The polarizability $\alpha$ tells how large a dipole a molecule develops per unit of applied field. In an oscillating field this dipole has two parts: one in step with the field, and one that lags a quarter period behind and accounts for absorption. The real part, $\mathrm{Re}\,\alpha$, describes the first; where it is negative, the in-step part points against the field at every moment. How this quantity varies with frequency can be built from three ingredients, added one at a time below. The molecule is LiH with the field along the bond, and the black points come from time-dependent density-functional theory (PBE0) with all excitations included. The basis set is small, so the numbers show how the parts fit together and do not predict a measured spectrum.

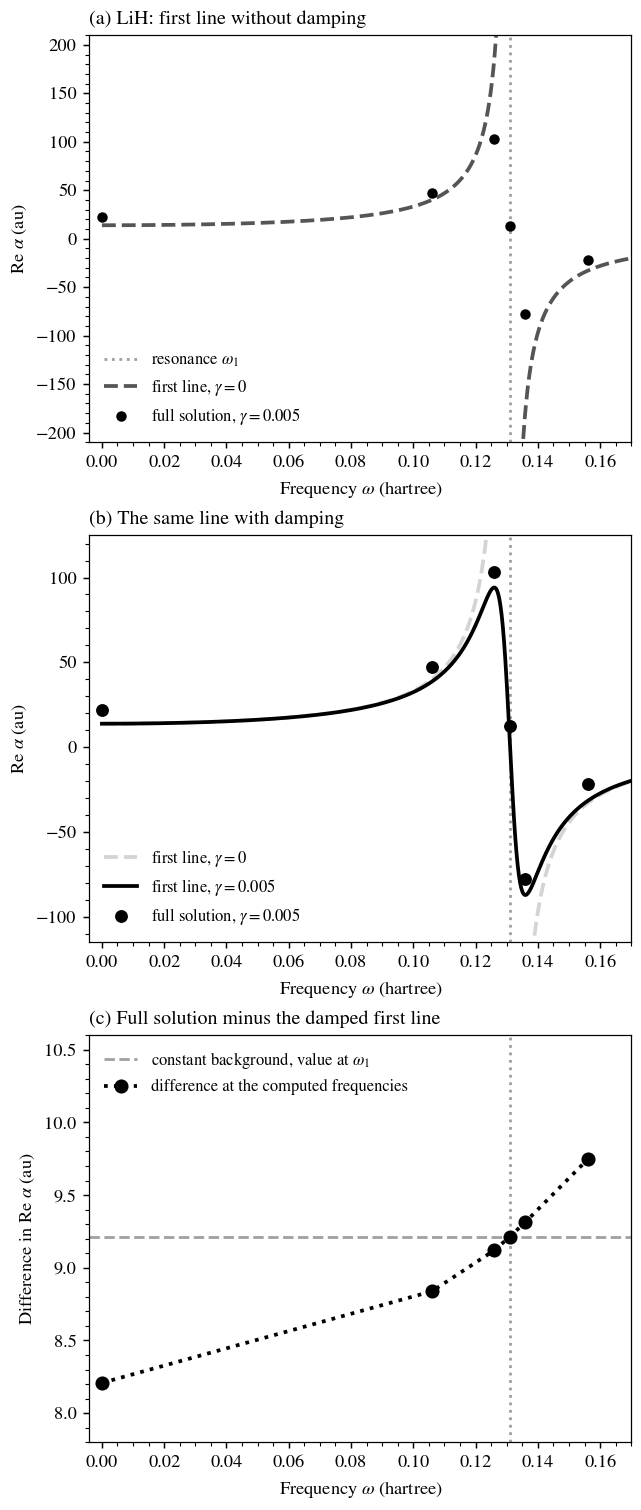

**A resonance.** The dashed curve in panel (a) is the response of a single excitation,

$$\mathrm{Re}\,\alpha=\frac{f_1}{\omega_1^2-\omega^2},$$

where $\omega_1=0.131$ hartree is its frequency and $f_1$ its oscillator strength. Below $\omega_1$ the dipole follows the field, and ever more strongly; above it, the dipole opposes the field. The left end of the curve fixes the strength: a height of about 14 au at $\omega=0$ gives $f_1\approx14\times0.131^2\approx0.24$. The curve has the right signs on the two outer limbs, but it diverges where the points stay finite.

**Damping.** Let the molecule's memory of the field fade as $e^{-\gamma t}$. In the formula, $\omega$ then becomes $\omega+i\gamma$, and the real part is taken. The result is the solid curve in panel (b). The two branches are now joined by a steep descent, with a peak at $\omega_1-\gamma$ and a trough at $\omega_1+\gamma$, so the horizontal distance between them measures $2\gamma$. The vertical distance follows from the strength already found at zero frequency:

$$\frac{f_1}{2\omega_1\gamma}\approx\frac{0.24}{2\times0.131\times0.005}\approx180\ \text{au}.$$

Check this against the peak and trough of the solid curve. Halving $\gamma$ would bring them twice as close together and double the drop. Here $\gamma$ is a chosen parameter, the same for every excitation, and not a computed lifetime. Toward both edges of the panel the solid and dashed curves merge: damping reshapes the line only near its centre.

**The other excitations.** The points at the peak, at the trough and on the outer limbs still lie above the solid curve. Panel (c) shows by how much, on a scale fine enough to reveal a trend. Between the frequencies of the peak and the trough, the difference changes by only about 0.2 au, while the line itself drops by some 180. Near the resonance, the rest of the molecule therefore acts almost as a constant, marked by the horizontal dashed line.

Over the whole panel, however, the difference rises, and it rises faster toward the right. This is the left limb of panel (a) again, seen from much farther below resonance. The remaining excitations lie at higher frequencies, so they all still follow the field, and each contribution grows as its own resonance comes nearer.

The rise even reveals roughly how far away they are. Replace them all by one effective excitation at frequency $\Omega$, whose contribution is proportional to $1/(\Omega^2-\omega^2)$. Damping hardly matters at this distance. Call the heights of the first point and of the point on the vertical line $b_0$ and $b_1$. Their ratio gives

$$\frac{b_0}{b_1}=1-\frac{\omega_1^2}{\Omega^2}.$$

With the two heights read from the panel, $\Omega$ comes out near 0.40 hartree, about three times $\omega_1$. Two points on a gentle slope, both taken at or below the first resonance, have located strength far beyond the right edge of the plot.

The last point, at $\omega=0.156$ hartree, was not used and can serve as a test. The effective excitation predicts 9.7 au there, and the point lies slightly higher. A small excess is what a spread of frequencies produces: the lower members of the group climb sooner than their common substitute. $\Omega$ is thus a summary of many excitations, not the position of a line to look for in the spectrum.